# Step-height decay under exponential asperity contact: limits and scaling

## 1. Premises and step law

A copper film of thickness $H$ conformally covers a dielectric with trenches of depth $h_0$ and period $\lambda$. Plateaus occupy the area fraction $\rho$, with $0<\rho<1$. The copper floors above the trenches have width $w=(1-\rho)\lambda$ and lie a step $h(t)$ lower, with $h(0)=h_0$. Subscripts u and d mark the up and down levels.

1. The pad carries $\eta$ independent Hertzian asperities per unit area, of tip radius $R$. Their heights $z\ge0$ above a rigid, flat backing have the probability density $e^{-z/s}/s$, where $s$ is the roughness scale.
2. The backing is a distance $D\ge0$ from the plateaus and $D+h$ from the floors. Edge effects are ignored.
3. Preston's law holds on each level: the removal rate is $KV$ times the local nominal pressure. The coefficient $K$, sliding speed $V$ and mean pressure $p$ are constant, and copper covers both levels.

An asperity compressed by $\delta$ carries the force $\tfrac43E^*R^{1/2}\delta^{3/2}$. Here $1/E^*=1/E_{\rm p}+1/E_{\rm Cu}$ combines the plane-strain moduli of pad and copper. Summing over heights, with $z=D+\delta$,

$$p_{\rm u}=\eta\int_0^\infty \tfrac43E^*R^{1/2}\delta^{3/2}\,e^{-(D+\delta)/s}\,\frac{d\delta}{s}=P_0e^{-D/s},\qquad P_0=\sqrt\pi\,\eta E^*R^{1/2}s^{3/2}.\tag{1}$$

Replacing $D$ by $D+h$ gives $p_{\rm d}$. Hence $p_{\rm u}/p_{\rm d}=e^x$ with $x=h/s$. The load balance $\rho p_{\rm u}+(1-\rho)p_{\rm d}=p$ then fixes

$$p_{\rm d}=\frac{p}{1+\rho(e^x-1)},\qquad p_{\rm u}=e^xp_{\rm d}.\tag{2}$$

The step changes as $dh/dt=-KV(p_{\rm u}-p_{\rm d})$. With $\tau=t/t_0$ and $t_0=s/(KpV)$,

$$\frac{dx}{d\tau}=-g(x),\qquad \frac1{g}=\rho+\frac1{e^x-1}.\tag{3}$$

Integration from $x_0=h_0/s$ gives the step law

$$\boxed{\rho\,\frac hs+\ln\left(1-e^{-h/s}\right)=\rho x_0+\ln\left(1-e^{-x_0}\right)-\frac{KpVt}{s}}\tag{4}$$

The depth $r_{\rm d}$ removed from the floors obeys $dr_{\rm d}/dh=-p_{\rm d}/(p_{\rm u}-p_{\rm d})=-1/(e^x-1)$. The plateaus lose $r_{\rm u}=r_{\rm d}+h_0-h$. Therefore

$$r_{\rm d}=s\ln\frac{1-e^{-x_0}}{1-e^{-x}},\qquad r_{\rm u}=s\ln\frac{e^{x_0}-1}{e^{x}-1}.\tag{5}$$

At a given step neither depth depends on $\rho$. Equation (4) is now a volume balance:

$$KpVt=\rho(h_0-h)+r_{\rm d}.\tag{6}$$

The first term is copper spent on lowering the step. The second is copper lost over the whole area.

## 2. Dimensional analysis

$P_0$ cancels from (2), and with it $\eta$, $R$ and $E^*$. Eight quantities remain: $h,h_0,s,t,K,p,V,\rho$. They involve three independent dimensions, $K$ being an inverse pressure. Buckingham's theorem leaves five groups:

$$\frac hs,\quad \frac{h_0}{s},\quad \rho,\quad Kp,\quad \frac{Vt}{s}.$$

Preston's law merges the last two into $\tau$, so $x=x(\tau;x_0,\rho)$. It follows that:

- Changing $K$, $p$ or $V$ rescales time and leaves the relation between step and removed depth unchanged.
- Multiplying $h_0$, $s$, $H$ and any target step by a common factor multiplies all steps, removed depths and times by that factor.

## 3. Step height

**Large step, $\rho e^x\gg1$.** The plateaus carry nearly the whole load, and (3) gives $g\simeq\rho^{-1}(1-e^{-x}/\rho)$. Put $\ln(1-e^{-x})\simeq-e^{-x}$ in (4) and iterate once:

$$x\simeq x_L+\frac{e^{-x_L}-e^{-x_0}}{\rho},\qquad x_L=x_0-\frac\tau\rho.\tag{7}$$

The leading decay is linear, at the speed $KpV/\rho$, independent of $s$. It extrapolates to zero at $t_L=\rho h_0/(KpV)$. The correction is positive: the floors take some load and the step lags.

**Small step, $x\ll1$.** Exponentiate (4):

$$e^{\rho x}(1-e^{-x})=y,\qquad y=Ae^{-\tau},\qquad A=e^{\rho x_0}(1-e^{-x_0}).$$

Use the expansion

$$\ln(1-e^{-x})=\ln x-\frac x2+\frac{x^2}{24}+O(x^4).\tag{8}$$

With $a=\rho-\tfrac12$ this gives $y=x+ax^2+(\tfrac12a^2+\tfrac1{24})x^3+\dots$, whose inverse is

$$x=y-ay^2+\left(\tfrac32a^2-\tfrac1{24}\right)y^3+O(y^4).\tag{9}$$

The leading decay is exponential, with time constant $t_0$ for every $\rho$. The pattern enters through the amplitude $A$. The first correction changes sign at $\rho=\tfrac12$.

**Crossover.** The two terms of $1/g$ are equal at

$$h_c=s\ln\left(1+\frac1\rho\right).\tag{10}$$

There the step falls at half its limiting speed $KpV/\rho$. Write $x_c=h_c/s$. If $x_0>x_c$, the crossover is reached at

$$t_c=t_0\left\{\rho(x_0-x_c)+\ln\left[(1+\rho)(1-e^{-x_0})\right]\right\}.\tag{11}$$

**Initial step.** For $x_0\ll1$ there is no linear stage. Inserting $A\simeq x_0(1+ax_0)$ in (9),

$$h\simeq h_0e^{-\tau}\left[1+ax_0(1-e^{-\tau})\right].$$

For $x_0\gg1$ write the tail $x\simeq y$ as $h\simeq s(1-e^{-x_0})\,e^{-(t-t_L)/t_0}$. Its prefactor tends to $s$, so a taller initial step delays the tail through $t_L$ and leaves its shape unchanged.

## 4. Area fraction

Equation (4) inverts in closed form in three cases:

| Case | Step |
|---|---|
| $\rho\to0$ | $x_a=-\ln[1-(1-e^{-x_0})e^{-\tau}]$ |
| $\rho=\tfrac12$ | $x=2\,\mathrm{arsinh}[\sinh(x_0/2)\,e^{-\tau}]$ |
| $\rho\to1$ | $x_b=\ln[1+(e^{x_0}-1)e^{-\tau}]$ |

Differentiating (4) at fixed $\tau$ gives $\partial x/\partial\rho=(x_0-x)\,g(x)\ge0$. A larger raised fraction thus keeps a higher step. The same derivative supplies the corrections at both ends:

$$x\simeq x_a+\rho\,(x_0-x_a)(e^{x_a}-1)\qquad(\rho\to0),$$

$$x\simeq x_b-(1-\rho)(x_0-x_b)(1-e^{-x_b})\qquad(\rho\to1).$$

The term $\rho$ in $1/g$ is small throughout the polish if $\rho\ll\rho_c$, where

$$\rho_c=\frac1{e^{x_0}-1}.$$

For $\rho_c\ll\rho\ll1$ a third stage separates the linear and exponential ones. In the range $1\ll e^x\ll1/\rho$ one has $g\simeq e^x$. Then $e^{-x}$ grows linearly with $\tau$, and the step falls logarithmically. By (4), the passage from $x_c$ to $x=1$ takes a time that tends to $-t_0\ln(1-e^{-1})$ = 0.459 $t_0$ as $\rho\to0$.

## 5. Roughness

Fix a target step $h_f<h_0$. By (6) it is reached at

$$t_f=\frac{\rho(h_0-h_f)+r_{\rm d}}{KpV},\qquad r_{\rm d}=\int_{h_f}^{h_0}\frac{dh}{e^{h/s}-1}.\tag{12}$$

The time is linear in $\rho$, and all dependence on $s$ lies in the floor loss $r_{\rm d}$. Expand each logarithm in (5), by (8) for a small argument and as $-e^{-x}$ for a large one:

| Regime | Floor loss $r_{\rm d}$ |
|---|---|
| Smooth, $s\ll h_f$ | $s\,(e^{-h_f/s}-e^{-h_0/s})$ |
| Intermediate, $h_f\ll s\ll h_0$ | $s\ln(s/h_f)+h_f/2-s\,e^{-h_0/s}$ |
| Rough, $s\gg h_0$ | $s\ln(h_0/h_f)-(h_0-h_f)/2+(h_0^2-h_f^2)/(24s)$ |

The integrand in (12) increases with $s$, and $r_{\rm d}$ rises from zero to infinity. There is therefore one roughness $s_*$ at which $r_{\rm d}=\rho(h_0-h_f)$. Well below $s_*$ the time is set by the raised volume and is proportional to $\rho$. Well above $s_*$ it is set by the floor loss and is independent of $\rho$ at leading order.

## 6. Film thickness

The plateaus clear when $r_{\rm u}=H$, and premise 3 ends there. The copper in the trench then lies $h_{\rm cl}$ below the top of the dielectric. This is the dishing at clearing. From (5) and (6),

$$h_{\rm cl}=s\ln(1+q),\qquad q=(e^{x_0}-1)e^{-H/s},\qquad t_{\rm cl}=\frac{H-(1-\rho)(h_0-h_{\rm cl})}{KpV}.\tag{13}$$

The dishing at clearing is independent of $\rho$, $K$, $p$ and $V$. The clearing time is linear in $\rho$.

- **Thin film, $h_0-H\gg s$:** $h_{\rm cl}\simeq h_0-H+s(1-e^{-H/s})\,e^{-(h_0-H)/s}$. At leading order, added copper lowers the dishing by its own thickness.
- **Thick film, $H-h_0\gg s$:** $h_{\rm cl}\simeq s(q-q^2/2)$. At leading order, each added thickness $s$ divides the dishing by $e$.
- **Crossover, $H=h_0$:** $h_{\rm cl}=s\ln(2-e^{-x_0})$.

## 7. Pressure and lateral scale

**Pressure.** By (1), $D\ge0$ means $p_{\rm u}\le P_0$. The plateau pressure grows with $x$ and so is largest at the start. Premise 2 thus requires

$$p\le p_{\max}=P_0\left[\rho+(1-\rho)e^{-x_0}\right].\tag{14}$$

The bound increases with $s$ and vanishes as $s\to0$. At fixed $p$, $\eta$, $R$ and $E^*$, it sets a least roughness $s_{\min}$.

**Narrow trenches.** An undeformed tip has the profile $\xi^2/(2R)$ at lateral distance $\xi$ from its axis. If it overlaps the floor by $\delta$, it reaches the plateau level at $\xi=\sqrt{2R(h+\delta)}$. The mean overlap of contacting asperities is $s$, which defines an edge zone of width

$$\ell=\sqrt{2R(h_0+s)}.$$

We take "wide" in the sense of premise 2 to mean that $w$ and $\rho\lambda$ are both much larger than $2\ell$.

**Long periods.** To find the range of the rigid backing, replace it by a frictionless elastic half-space of modulus $E_{\rm p}$. Take a rigid wafer with a sinusoidal profile of amplitude $b\ll s$ and period $\lambda$. By the half-space solution, a sinusoidal pressure of amplitude $p_1$ displaces the backing by $u=\lambda p_1/(\pi E_{\rm p})$. Linearising (1) gives $p_1=(p/s)(b-u)$, so

$$p_1=\frac{pb/s}{1+\lambda/\lambda_c},\qquad \lambda_c=\frac{\pi E_{\rm p}s}{p}.$$

With $db/dt=-KVp_1$, the amplitude decays with the time constant

$$t_\lambda=t_0\left(1+\frac{\lambda}{\lambda_c}\right).\tag{15}$$

For $\lambda\ll\lambda_c$ this is $t_0$, with relative correction $\lambda/\lambda_c$. For $\lambda\gg\lambda_c$ it tends to $\lambda/(\pi KVE_{\rm p})$, independent of $p$ and $s$, with relative correction $\lambda_c/\lambda$.

## 8. Numbers: copper overburden above wide trenches

**Given:** $h_0$ = 1000 nm, $H$ = 1500 nm, $\rho$ = 0.5, $\lambda$ = 400 µm, $p$ = 20 kPa, $V$ = 1 m/s and $h_f$ = 20 nm.

**Assumed** for a model pad and slurry: $s$ = 200 nm, $R$ = 20 µm, $\eta$ = 1000 mm⁻², $E_{\rm p}$ = 300 MPa and $K$ = 5 × 10⁻¹³ Pa⁻¹. The polishing results below belong to this model.

The compiled room-temperature constants of copper (Blaschke) are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. We treat the film as isotropic, with the Reuss averages

$$B=\frac{C_{11}+2C_{12}}3,\qquad \frac5G=\frac4{C_{11}-C_{12}}+\frac3{C_{44}},\qquad E_{\rm Cu}=\frac{4G(3B+G)}{3B+4G}.$$

This gives $E_{\rm Cu}$ = 127 GPa. Copper contributes 0.24 % of the contact compliance, and $P_0$ = 212 kPa.

The scales are $KpV$ = 10 nm/s, $t_0$ = 20 s, $t_L$ = 50 s and $x_0$ = 5.

**Decay.** The table gives $h$ in nm. Since $a=0$ here, the first correction in (9) is the cubic one. A dash marks a form that is not used at that time.

| $\tau$ | $t$ (s) | Full law (4) | $sx_L$ | Corrected (7) | $sy$ | Corrected (9) |
|---|---|---|---|---|---|---|
| 1 | 20 | 616 | 600 | 617 | – | – |
| 2 | 40 | 299 | 200 | 344 | 328 | 291 |
| 3 | 60 | 119 | – | – | 120 | 119 |
| 4 | 80 | 44.2 | – | – | 44.3 | 44.2 |

Reaching the target costs a floor loss of 469 nm and a plateau loss of 1.45 µm. The latter is less than $H$, so the target is met before clearing. The dishing at clearing is 15.7 nm.

**Area fraction.** Each region is taken at the same mean pressure $p$.

| $\rho$ | $h_c$ (nm) | $t_c$ (s) | $t_f$ (s) | $t_{\rm cl}$ (s) |
|---|---|---|---|---|
| 0.2 | 358 | 16.3 | 66.5 | 71.3 |
| 0.5 | 220 | 47.0 | 95.9 | 101 |
| 0.8 | 162 | 78.6 | 125 | 130 |

All three regions clear with the same dishing, but the first and last do so 59.1 s apart.

The decay curves of the three regions end as parallel straight lines on a logarithmic scale, because the tail has the time constant $t_0$ = 20 s for every $\rho$. The figure shows the full law (4) for $h_0$ = 1000 nm and $s$ = 200 nm, with the film taken thick enough not to clear, and the exponential form $sy$ that the middle curve joins at small steps. A larger raised fraction prolongs the early stage and so delays the tail: the first and last regions reach $h_f$ at 66.5 s and 125 s.

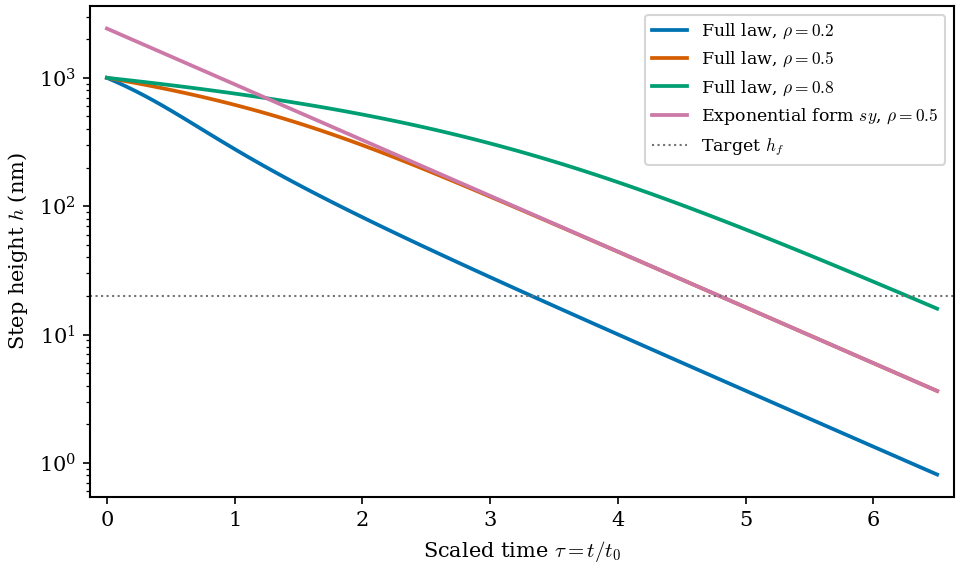

**Roughness.** Here $\rho$ = 0.5, further values of $s$ are assumed, and the film is taken thick enough to reach $h_f$.

| $s$ (nm) | $r_{\rm d}$ from (5) (µm) | Intermediate form (µm) | Rough form (µm) | $t_f$ (s) |
|---|---|---|---|---|
| 100 | 0.171 | 0.171 | 0.318 | 66.1 |
| 200 | 0.469 | 0.469 | 0.501 | 95.9 |
| 500 | 1.55 | 1.55 | 1.55 | 204 |
| 2000 | 7.35 | 8.01 | 7.35 | 784 |

Every row of the last two tables satisfies (14). The least roughness is $s_{\min}$ = 65.8 nm. It exceeds $h_f$, so the smooth regime lies outside premise 2 at this pressure.

**Position of the setting.**

| Parameter | Setting | Crossover or bound |
|---|---|---|
| Initial step | 1000 nm | $h_c$ = 220 nm |
| Area fraction | 0.5 | $\rho_c$ = 0.00678 |
| Roughness | 200 nm | $s_*$ = 206 nm |
| Film thickness | 1500 nm | $h_0$ = 1000 nm |
| Pressure | 20 kPa | $p_{\max}$ = 107 kPa |
| Trench width | 200 µm | $2\ell$ = 13.9 µm |
| Period | 400 µm | $\lambda_c$ = 9.42 mm |

The edge zones take 6.9 % of the trench width. An elastic backing lengthens the late decay time of the fundamental period by 4.2 %. Since $h_f<h_c<h_0$, the polish passes from linear to exponential decay before it meets the target. The stage below $h_c$ removes the last 20 % of the step reduction and takes 51 % of the time.